# The Haynes rule and its molecular limits: a scaling guide

## 1. What is being compared

A neutral donor can hold an exciton. The complex $D^0X$ contains a fixed donor core of charge $+e$, two electrons in a spin singlet, and one hole. Its localisation energy is the energy needed to free the exciton as a whole:

$$E_{loc}=E(D^0)+E(X)-E(D^0X).$$

The donor ionisation energy is $E_D=-E(D^0)$, measured from the conduction-band edge. The Haynes rule relates the two energies by a straight line, $E_{loc}=a+bE_D$. This guide derives the line and follows its coefficients to two molecular limits.

The model has one isotropic electron band of mass $m_e^*$, one isotropic hole band of mass $m_h^*$, and a static dielectric constant $\varepsilon$. Spin-dependent forces are left out. With $m_0$ the free-electron mass, the natural length and energy are

$$a_D=a_0\,\frac{\varepsilon m_0}{m_e^*},\qquad E_0=\mathrm{Ry}\,\frac{m_e^*}{m_0\varepsilon^2}.$$

Here $a_0$ is the Bohr radius and Ry the Rydberg energy. The effective hartree is $2E_0$. "Scaled units" below means lengths in $a_D$, energies in $2E_0$ and masses in $m_e^*$.

**Predict.** Before any central-cell potential is added, how many dimensionless parameters can $E_{loc}/E_0$ contain?

One. After scaling, the mass ratio $\sigma=m_e^*/m_h^*$ is all that remains:

$$E_{loc}^{(0)}=f(\sigma)\,E_0 .$$

A heavy hole means $\sigma\to0$ and a light hole means $\sigma\to\infty$.

## 2. The core adds a second parameter

Let the chemical difference between donors act on an electron as a short-range potential $-\lambda\delta(\mathbf r)$. Let it act on the hole as $+\eta\lambda\delta(\mathbf r)$, where $\eta$ allows for a different coupling. First-order perturbation theory gives

$$E_D=E_0+\Delta,\qquad \Delta=\lambda n_D(0)=\frac{\lambda}{\pi a_D^3},$$

where $n_D$ is the electron density of the neutral donor. The ratio $\Delta/E_0$ is the second parameter. It scales as $\lambda m_e^{*2}/\varepsilon$, so a heavier carrier feels the core more strongly.

**Predict.** The core lowers both the donor and the complex. Which density difference survives in $E_{loc}$?

The free exciton does not touch the core. Subtracting the two shifts leaves

$$E_{loc}=f E_0+b\Delta,\qquad b=\frac{n_e(0)-\eta n_h(0)-n_D(0)}{n_D(0)},$$

with $n_e$ and $n_h$ the electron and hole densities in the complex. For a hole that avoids the core, $b$ is the relative excess of electron density. Replacing $\Delta$ by $E_D-E_0$ gives

$$E_{loc}=a+bE_D,\qquad a=(f-b)E_0 .$$

The line holds to first order in $\Delta/E_0$, for donors that share $\varepsilon$, both masses and $\eta$. Strict proportionality, $a=0$, requires $f=b$.

### A core of finite size

Replace the delta function by a uniform well of radius $r_c$. Kato's cusp condition fixes the initial slope of the spherically averaged electron density, $n'(0)=-2n(0)/a_D$, in the donor and in the complex alike. Averaging over the well gives

$$\bar n=n(0)\left[1-\frac{3r_c}{2a_D}+O\!\left(\frac{r_c^2}{a_D^2}\right)\right].$$

**Predict.** Does this change $b$ at first order in $r_c/a_D$?

Not when the hole density at the core vanishes. Numerator and denominator acquire the same factor, so the first change in $b$ is of second order. The shift $\Delta$ itself changes at first order.

## 3. Light hole: the $H^-$ limit

As $\sigma\to\infty$, the hole orbit expands and both hole-related binding energies vanish in units of $E_0$. What remains is a donor with two electrons, the scaled ion $H^-$:

$$f_L=-1-2\mathcal E(H^-),$$

where $\mathcal E$ is the energy in scaled units.

To calculate it, use the trial functions

$$e^{-\alpha r_1-\beta r_2-\gamma r_{12}}+e^{-\beta r_1-\alpha r_2-\gamma r_{12}},$$

with $\alpha=(3/2)^t$, $\beta=(3/10)(5/3)^k$ and $\gamma=n/4$, where $t,k,n$ each run over 0, 1, 2. The matrix elements follow by differentiating

$$\int e^{-Ar_1-Br_2-Cr_{12}}\,dr_1dr_2dr_{12}=\frac{2}{(A+B)(B+C)(C+A)},$$

where the three distances obey the triangle inequalities and the volume element supplies a factor $8\pi^2r_1r_2r_{12}$. The kinetic energy is half the integral of the products of gradients.

Diagonalisation gives $f_L=$ 0.055. A variational energy lies at or above the true one, so this value is a lower bound to the limit. The same state gives $b_L=$ 0.03 and $a_L/E_0=$ 0.02.

**Predict.** The second electron is bound by a small fraction of $E_0$. Should it add a full donor density at the core?

The small $b_L$ says no. The density at the core is nearly that of the neutral donor, and the ratio $E_{loc}/E_D$ falls as $\Delta$ increases, because $b_L<f_L$.

### The first correction

Now let the hole be light but of finite mass. Seen from far away, $D^-$ is a point charge $-e$, which binds the hole by $E_0/\sigma$. The free exciton has binding energy $E_0/(1+\sigma)$.

**Predict.** These terms are both of order $1/\sigma$. At what order does their difference begin?

$$\frac1\sigma-\frac1{1+\sigma}=\frac1{\sigma(1+\sigma)}=\frac1{\sigma^2}+O(\sigma^{-3}).$$

The finite size of $D^-$ enters one order later. To bound it, multiply the electron trial state by the hole orbital $\chi=e^{-r/\sigma}/\sqrt{\pi\sigma^3}$ in scaled units. For a thin spherical shell of charge with radius $s$, the difference from the point-charge potential integrates to

$$\int_0^s4\pi r^2\left(\frac1r-\frac1s\right)dr=\frac{2\pi s^2}{3}.$$

The difference is nonnegative, and $|\chi|^2\le1/(\pi\sigma^3)$. Summing the shells of both electrons and converting to units of $E_0$ gives

$$f(\sigma)\ge f_L+\frac1{\sigma(1+\sigma)}-\frac q{\sigma^3},\qquad q=\frac43\langle r_1^2+r_2^2\rangle .$$

The trial state has $q=$ 32. The two corrections cancel at

$$\sigma_+=\frac{q+\sqrt{q^2+4q}}2,$$

which is 33. Above this mass ratio, the bound guarantees more localisation energy than the trial value $f_L$. The large $q$ reflects the wide electron cloud of $D^-$: a hole must orbit far outside it before the point-charge term outweighs the finite-size term in this bound.

## 4. Heavy hole: the $H_2$ limit

As $\sigma\to0$, the hole becomes a second fixed positive charge. The complex is a scaled hydrogen molecule, and both dissociation products are scaled hydrogen atoms.

**Predict.** Which molecular energy becomes $E_{loc}$?

It is the depth of the clamped-charge potential well, without zero-point energy. With $\mathcal E(H_2)$ the minimum energy in scaled units,

$$f_H=-2-2\mathcal E(H_2).$$

A compact lower bound comes from the Heitler–London function $u(1)v(2)+v(1)u(2)$, where $u$ and $v$ are $1s$ orbitals of exponent $\zeta$ on the two charges. Let $R$ be their separation and $x=\zeta R$. Scaling splits the energy into

$$\mathcal E=\zeta^2T(x)+\zeta V(x).$$

Minimising over $\zeta$ gives $\zeta=-V/(2T)$ and $\mathcal E=-V^2/(4T)$, so a search over the single variable $x$ remains. The functions are

$$T=\frac{1-S^2+2SK_1}{1+S^2},$$
$$V=\frac1x+\frac{-2-2J_1-4SK_1+J_2+K_2}{1+S^2}.$$

The overlap and one-electron integrals are

$$S=e^{-x}\left(1+x+\frac{x^2}3\right),\quad K_1=e^{-x}(1+x),$$
$$J_1=\frac1x-e^{-2x}\left(1+\frac1x\right).$$

The electron-repulsion integrals are

$$J_2=\frac1x-e^{-2x}\left(\frac1x+\frac{11}8+\frac{3x}4+\frac{x^2}6\right),$$
$$K_2=\frac15\left\{e^{-2x}\left(\frac{25}8-\frac{23x}4-3x^2-\frac{x^3}3\right)+\frac6xW\right\},$$
$$W=S^2(\gamma_E+\ln x)+S'^2\mathrm{Ei}(-4x)-2SS'\mathrm{Ei}(-2x).$$

Here $S'=e^x(1-x+x^2/3)$, $\gamma_E$ is Euler's constant and Ei is the exponential integral.

The minimum gives $f_H\ge$ 0.278. This function has no explicit dependence on $r_{12}$. For the model numbers below, the limiting coefficient is therefore taken as $f_H=$ 0.35, an assumed value that respects the bound.

The density at one centre gives

$$b_H=\zeta^3\frac{1+e^{-2x}+2Se^{-x}}{1+S^2}-1,$$

which is 0.40 for the optimised trial function. The heavy hole sits away from the donor, so $n_h(0)=0$. With the adopted $f_H$, the intercept is $a_H/E_0=$ -0.05.

**Predict.** Does $E_{loc}/E_D$ rise or fall with a stronger attractive core in this limit?

It rises, because $b_H>f_H$. The light-hole model showed the opposite trend.

### The first correction

A hole of finite mass vibrates about its equilibrium distance. Near the minimum, write the scaled potential as $\kappa(R-R_0)^2/2$. The donor is fixed, so the vibrating mass is the full hole mass, $1/\sigma$ in scaled units. The zero-point energy is $\sqrt{\kappa\sigma}/2$ in scaled units, or $\sqrt{\kappa\sigma}\,E_0$. Therefore

$$f(\sigma)=f_H-\sqrt{\kappa\sigma}+O(\sigma).$$

The change in exciton binding is of order $\sigma$ and belongs to the remainder. The Heitler–London curve, with $\zeta$ reoptimised at each $R$, gives $\kappa=$ 0.34.

**Predict.** Which changes $f$ faster near its limit: a small $\sigma$ at the heavy end, or a small $1/\sigma$ at the light end?

The heavy end has a square-root correction with infinite initial slope. The light-hole bound starts with a quadratic term in $1/\sigma$.

## 5. Where the regimes meet

### Crossover in mass ratio

The heavy-hole asymptote falls to the light-hole level when

$$\sigma_*=\frac{(f_H-f_L)^2}\kappa .$$

This is 0.26 with the coefficients above. It is a matching scale, because terms of order $\sigma$ were dropped.

The heavy-hole asymptote leaves $f_H$ well before the crossover and has covered half the drop to $f_L$ at $\sigma=\sigma_*/4$. It is plotted against $\sigma$ on a logarithmic axis, with $f_H=$ 0.35, $\kappa=$ 0.34 and $f_L=$ 0.055 held fixed.

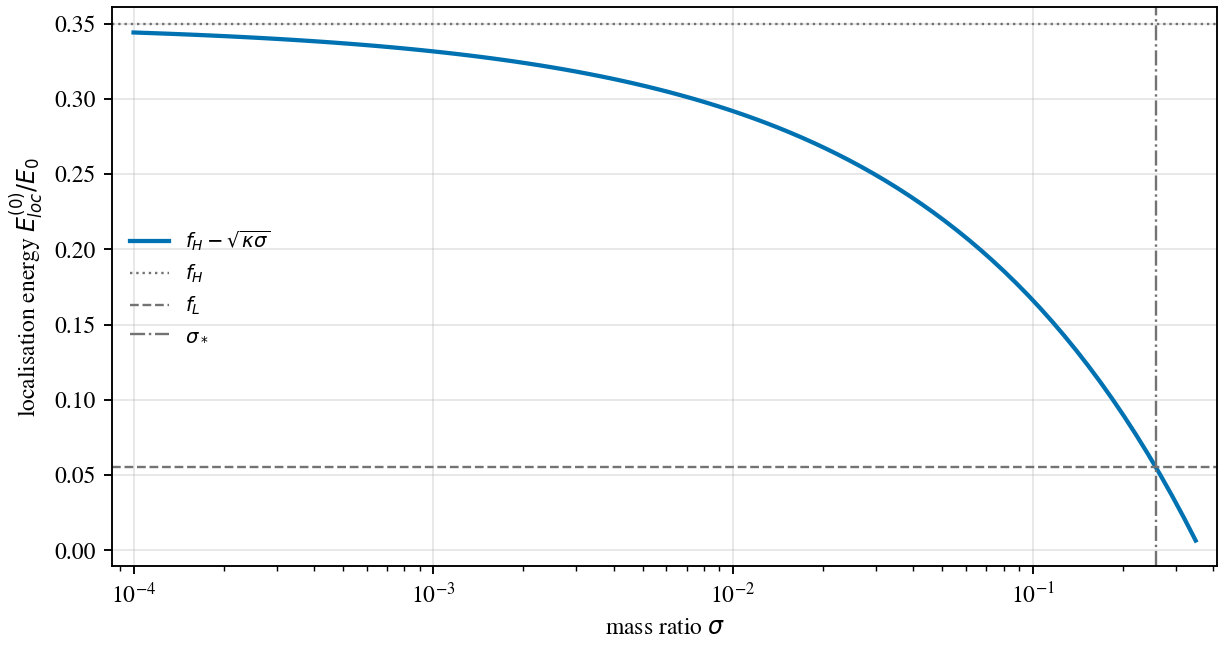

| Range | Controlling picture | Leading behaviour |
|---|---|---|
| $\sigma\ll\sigma_*$ | scaled $H_2$ | $f_H-\sqrt{\kappa\sigma}$ |
| between $\sigma_*$ and $\sigma_+$ | four-particle complex | not fixed by these two expansions |
| $\sigma\gg\sigma_+$ | scaled $H^-$ and an outer hole | bound $f_L+1/\sigma^2$ |

**Predict.** The intercept is positive at the light end and negative at the heavy end. What follows if $f$ and $b$ vary continuously between these values?

At some intermediate $\sigma$ the intercept vanishes. There, to first order in the core strength, $E_{loc}$ is proportional to $E_D$. The limits alone do not locate that mass ratio.

### Crossover in core strength

For $\Delta\ll E_0$ the slope is $b$. To see the opposite regime, take a light hole and a core well of fixed radius $r_c\ll a_D$, and let its depth grow without limit. Both electrons then occupy the orbital proportional to $\sin(\pi r/r_c)/r$ inside the well.

**Predict.** If electron repulsion were absent, what energy would the second electron gain?

It would gain $E_D$, the same as the first. Repulsion reduces this to

$$E_{loc}=E_D-2u\frac{a_D}{r_c}E_0+O(E_0),$$
$$u=2-\frac1\pi\left[\mathrm{Si}(2\pi)-\frac12\mathrm{Si}(4\pi)\right],$$

where Si is the sine integral and $u=$ 1.79. The slope has changed from $b_L$ to 1, and $E_{loc}/E_D\to1$. The weak-core and deep-core lines meet at

$$E_D^\times=\frac{2u(a_D/r_c)+f_L-b_L}{1-b_L}E_0 .$$

This is the intersection of two extrapolated lines: the first-order slope was derived for $\Delta\ll E_0$, and the deep-core line for electrons confined to the well. The order-$E_0$ remainder is not included in the estimate.

## 6. Silicon-based numbers

For silicon, take $\varepsilon=$ 11.7, the compiled static value at 300 K listed by the Ioffe Institute. The model for group V donors has an assumed isotropic electron mass of 0.3 $m_0$. The model for group III acceptors has an assumed isotropic hole mass of 0.5 $m_0$.

**Predict.** How can the donor formulas be used for an acceptor?

Reverse every charge and exchange the carrier names. The acceptor complex has two holes and one electron. The hole mass now sets $E_0$ and the Bohr radius, and $\sigma$ becomes $m_h^*/m_e^*$. The $H_2$ limit then means a heavy electron, and the $H^-$ limit a light electron.

The donor scales are $E_0=$ 29.8 meV and $a_D=$ 2.06 nm. The acceptor scales are 49.7 meV and 1.24 nm. Two assumed core shifts are used for each kind of impurity: 2.00 and 6.00 meV for donors, and 4.00 and 10.0 meV for acceptors. In the table, $E_I$ is the resulting donor or acceptor ionisation energy.

| Model impurity | $E_I$ (meV) | $E_{loc}$, $H^-$ limit (meV) | $E_{loc}$, $H_2$ limit (meV) |
|---|---:|---:|---:|
| donor 1 | 31.8 | 1.7 | 11.2 |
| donor 2 | 35.8 | 1.8 | 12.9 |
| acceptor 1 | 53.7 | 2.9 | 19.0 |
| acceptor 2 | 59.7 | 3.1 | 21.4 |

These entries describe model impurities with the minority-carrier mass taken to each limit. They are not assignments to particular elements.

**Predict.** Within one column, why can two impurities with the same $E_I$ have different $E_{loc}$?

Because $E_I$ combines an effective-mass part and a core part. The first contributes with coefficient $f$, the second with coefficient $b$. When $f\ne b$, as in both columns, a single Haynes line requires a common $E_0$.

For the deep-core estimate, assume a donor core radius of 0.3 nm. The two lines then meet at $E_D^\times=$ 0.76 eV. Both donor entries in the table lie below this intersection.

**Final prediction.** Double $\varepsilon$ while keeping the masses and $\lambda$ fixed. What happens to the two parts of $E_{loc}$?

The effective-mass part $fE_0$ falls by a factor of 4. The core part $b\Delta$ falls by a factor of 8, because $\Delta\propto a_D^{-3}$. The relative core strength $\Delta/E_0$ is halved, while $f$ and $b$, which depend on the mass ratio and the core coupling $\eta$, stay fixed.